Working notes: how straight is the potential in an undoped film?

1. The law and the assumption I want to test

I take an undoped fully depleted film of thickness t, with x = 0 at the front interface and x = t at the back. The potential ψ(x) is zero where the intrinsic level coincides with the source Fermi level, and positive where electrons outnumber holes. I write ψf = ψ(0), ψb = ψ(t), vt = kT/q, and take ψf > ψb. Qn is the magnitude of the electron charge per unit area.

The premises I keep throughout:
- fields vary with depth alone;
- electrons follow Boltzmann statistics with a classical density, n = ni exp(ψ/vt);
- the electron quasi-Fermi level equals the source Fermi level at every depth;
- ni and the permittivity ε are uniform, and there is no fixed charge in the film;
- holes are left out of the charge.

The law for weak inversion is

Qn⁰ = q ni t vt [exp(ψf/vt) − exp(ψb/vt)] / (ψf − ψb).

With surface densities nf = ni exp(ψf/vt) and nb = ni exp(ψb/vt), this is q t times the logarithmic mean of nf and nb:

nL = (nf − nb) / ln(nf/nb), Qn⁰ = q t nL.

The assumption I want to drop is that the electrons do not bend the potential. The law counts them, but leaves them out of Poisson's equation.

2. Where it enters

The charge is Qn = q ∫ n dx over the film. If Poisson's equation has no charge on its right-hand side, ψ″ = 0 and the potential is a straight line with the constant field

F = (ψf − ψb)/t.

Then dx = −dψ/F, the constant F comes out of the integral, and

Qn⁰ = (q ni/F) ∫ exp(ψ/vt) dψ from ψb to ψf = kT (nf − nb)/F.

That is the law. The assumption is used at one place: F is taken outside the integral.

Now I put the electrons back. Their charge density is −qn, so

ψ″ = (q ni/ε) exp(ψ/vt).

The right-hand side is positive, so ψ is convex and lies below the straight line joining its end values. The electron density is therefore lower at every interior depth than the law supposes. Before any expansion I know the sign: at given ψf and ψb, the law overestimates the charge.

3. The same law with the right field in it

I can do better than a sign. Let Ff = −ψ′(0) and Fb = −ψ′(t) be the fields just inside the two surfaces. Gauss's law across the film gives

Qn = ε (Ff − Fb).

Multiplying Poisson's equation by 2ψ′ and integrating over the film gives

Ff² − Fb² = (2kT/ε)(nf − nb).

Since nf ≠ nb, the sum Ff + Fb is not zero and I can divide the second relation by it:

Qn = kT (nf − nb)/F̄, with F̄ = (Ff + Fb)/2.

No expansion has been made here. The numerator of the law survives; the error sits in the denominator. The law uses the depth average of the field, F, where the film asks for the mean of the two surface fields, F̄. So the relative correction is

δ = Qn/Qn⁰ − 1 = F/F̄ − 1,

and my task reduces to finding how far the mean of the end values exceeds the average over depth.

4. The first correction

I scale the problem with u = ψ/vt and s = x/t, and define

a = ψf/vt, b = ψb/vt, d = a − b, λ = q ni t²/(ε vt).

Poisson's equation becomes u″ = λ exp(u), with u(0) = a and u(1) = b. At zeroth order in λ the solution is u₀ = a − d s. At first order

u₁″ = λ exp(a − d s), u₁(0) = u₁(1) = 0.

Two integrations and the end conditions give

u₁(s) = (λ eᵃ/d²) [exp(−d s) − 1 + s (1 − exp(−d))].

The slopes at the two ends are

u₁′(0) = (λ eᵃ/d²) [−d + 1 − exp(−d)],
u₁′(1) = (λ eᵃ/d²) [−d exp(−d) + 1 − exp(−d)].

The scaled field is −u′, so the mean of its end values is d − [u₁′(0) + u₁′(1)]/2. Inserting the slopes,

F̄/F = 1 + (λ eᵃ/d²) [(1 + exp(−d))/2 − (1 − exp(−d))/d].

To first order in λ, δ is minus the second term:

δ₁ = −(λ eᵃ/d²) [(1 + exp(−d))/2 − (1 − exp(−d))/d].

The bracket has a simple reading. Multiplied by nf, its first term is the arithmetic mean of the surface densities, nA = (nf + nb)/2, and its second term is the logarithmic mean nL. Restoring units,

δ₁ = −kT (nA − nL)/(ε F²).

So the logarithmic-mean law is corrected by the gap between the arithmetic and the logarithmic mean. The scale against which that gap counts is set by the field: kT times a density is an electron-gas pressure, and εF² is twice the field's energy density.

As a second route I integrate the charge directly. The first-order change of the scaled charge is ∫ exp(u₀) u₁ ds from 0 to 1. Dividing it by ∫ exp(u₀) ds returns the same δ₁, which confirms both the factor and the sign.

5. Equal surface potentials

For d → 0 the law gives Qn⁰ = q t nf, a uniform density through the volume. The bracket in δ₁ tends to d²/12, so

δ₁ → −λ eᵃ/12.

The perturbation itself becomes u₁ = −λ eᵃ s(1 − s)/2. At mid-depth the density is lower by the fraction λ eᵃ/8, and on average over the film by λ eᵃ/12. Uniform volume conduction is thus the zeroth-order statement, and the electrons' own charge makes the middle of the film the least populated part.

6. Numbers for the 25 nm film

The setting fixes t = 25 nm and ψf − ψb = 0.15 V. I work at T = 300 K. The drop alone does not fix the correction, because δ₁ is proportional to the front density. I therefore treat a model film with these assumed parameters:
- intrinsic density ni = 10¹⁰ cm⁻³;
- relative permittivity 11.7;
- front potential ψf = 0.40 V, hence ψb = 0.250 V.

The derived quantities are:
- vt = 25.9 mV and d = 5.80;
- F = 60000 V/cm;
- λ = 3.74 × 10⁻⁷ and λ eᵃ = 1.96;
- Qn⁰ = 3.61 × 10⁻⁹ C/cm², or 2.25 × 10¹⁰ electrons per cm².

The zeroth-order charge centroid lies at the depth

x̄ = t [1/d − 1/(exp(d) − 1)] = 4.23 nm.

This is inside the front quarter of the film, so the case is front-surface conduction.

The first correction is

δ₁ = −1.92 percent.

It is instructive to see how little bending produces this. Setting u₁′ = 0 puts the deepest sag at s = (1/d) ln[d/(1 − exp(−d))], which is a depth of 7.59 nm. There the potential lies 0.791 mV below the straight line.

With both surfaces at the same ψf, the first-order correction would be −16.3 percent. At this front potential the 0.15 V drop makes the law more accurate. 

7. Does the first order suffice?

The scaled equation can be integrated in full, so I need not guess. Multiplying u″ = λ exp(u) by 2u′ and integrating shows that u′² − 2λ exp(u) is constant. I call it c², which covers the cases where the constant is positive. The requirement that u falls from a to b while s runs from 0 to 1 becomes

c = 2 asinh[c/√(2λ eᵇ)] − 2 asinh[c/√(2λ eᵃ)],

where I take the nonzero root. The scaled charge then follows from the end slopes:

∫ exp(u) ds = [√(c² + 2λ eᵃ) − √(c² + 2λ eᵇ)]/λ.

Dividing by the law's value, eᵃ(1 − exp(−d))/d, and subtracting 1 gives the full δ. I ran it for three assumed front potentials, holding the drop at 0.15 V:

ψf (V) | Qn⁰/q (cm⁻²) | δ₁ (percent) | full δ (percent)
0.35 | 3.26 × 10⁹ | −0.278 | −0.276
0.40 | 2.25 × 10¹⁰ | −1.92 | −1.85
0.45 | 1.56 × 10¹¹ | −13.3 | −10.7

In all three rows the first order overstates the size of the correction. Leaving out holes is consistent here: the ratio of hole to electron density is exp(−2ψ/vt), and its largest value in the table, at the back surface of the first row, is 1.91 × 10⁻⁷.

The first-order δ₁ is compared with the full δ for front potentials from 0.35 to 0.45 V, with the drop held at 0.15 V, the film thickness at 25 nm and the temperature at 300 K. The two curves nearly coincide at the low end and separate as ψf rises, with δ₁ becoming the more negative.

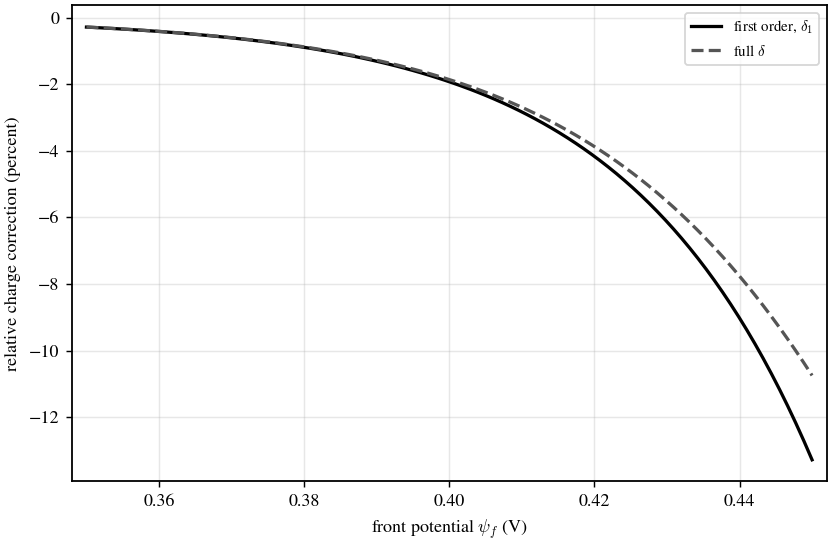

At a fixed drop, δ₁ grows as exp(ψf/vt), a factor of ten for every 59.5 mV of front potential. Setting |δ₁| = η and solving gives the front potential at which the correction reaches a chosen size:

ψf(η) = vt ln{ η d² / ( λ [(1 + exp(−d))/2 − (1 − exp(−d))/d] ) }.

For η = 1 percent the model film gives ψf = 0.383 V.

There is also a consequence for the slope. If both surface potentials move together, Qn⁰ and δ₁ each scale as exp(ψf/vt), so to first order

d ln Qn/dψf = (1 + δ₁)/vt.

The charge and its logarithmic slope are lowered by the same fraction.

8. What I hold fixed matters

So far ψf and ψb were the true surface potentials, with the electrons present. If I instead compute them from the gate voltages with an empty film, the same assumption enters a second time, because the electrons also shift the surfaces. I want the size of that part too.

Let the gates be held at fixed voltages behind charge-free oxides of thickness tf and tb and permittivity εox. Now a, b and d refer to the empty film, and so does the 0.15 V drop. I define

ℓf = ε tf/(εox t), ℓb = ε tb/(εox t),

the oxide thicknesses converted to equivalent film thickness, in units of t. Since the gate voltages do not change, the perturbation falls linearly to zero across each oxide:

u₁′(0) = u₁(0)/ℓf, u₁′(1) = −u₁(1)/ℓb.

Let N₀ = ∫ exp(u₀) ds be the scaled charge and m = x̄/t its centroid. Integrating u₁″ = λ exp(u₀) over the film, first as it stands and then multiplied by s, gives two conditions:

−u₁(1)/ℓb − u₁(0)/ℓf = λN₀,
−u₁(1)/ℓb − u₁(1) + u₁(0) = λN₀ m.

Their solution is

u₁(0) = −λN₀ ℓf (1 − m + ℓb)/(1 + ℓf + ℓb),
u₁(1) = −λN₀ ℓb (m + ℓf)/(1 + ℓf + ℓb).

Both surfaces move down. The shifts add a straight line to the earlier u₁, and averaging that line over the electron distribution changes the charge by the fraction (1 − m) u₁(0) + m u₁(1). Collecting terms,

δg = −λN₀ [ℓf (1 − m)² + ℓb m² + ℓf ℓb]/(1 + ℓf + ℓb).

The total first-order correction at fixed gate voltages is δ₁ + δg. For thin oxides on both sides, ℓf and ℓb tend to zero, δg vanishes and the earlier result returns.

For the model film I assume a front oxide of 1 nm and a back oxide of 25 nm, both with relative permittivity 3.9. Keeping the empty-film value ψf = 0.40 V, I find:
- front surface shift: −0.972 mV;
- back surface shift: −1.84 mV;
- δg = −4.32 percent;
- δ₁ + δg = −6.25 percent.

In this stack the shift of the surfaces costs more charge than the sag between them. The two parts call for different repairs. δg is recovered, to first order, by putting the shifted surface potentials into the logarithmic-mean law, because (1 − m) and m are the derivatives of ln Qn⁰ with respect to a and b. δ₁ remains even then, since it comes from replacing F̄ by F.

For the film in question, at the assumed ψf = 0.40 V, my entry is therefore: δ₁ = −1.92 percent if the true surface potentials are known, and −6.25 percent if they are taken from the empty film behind the assumed oxides.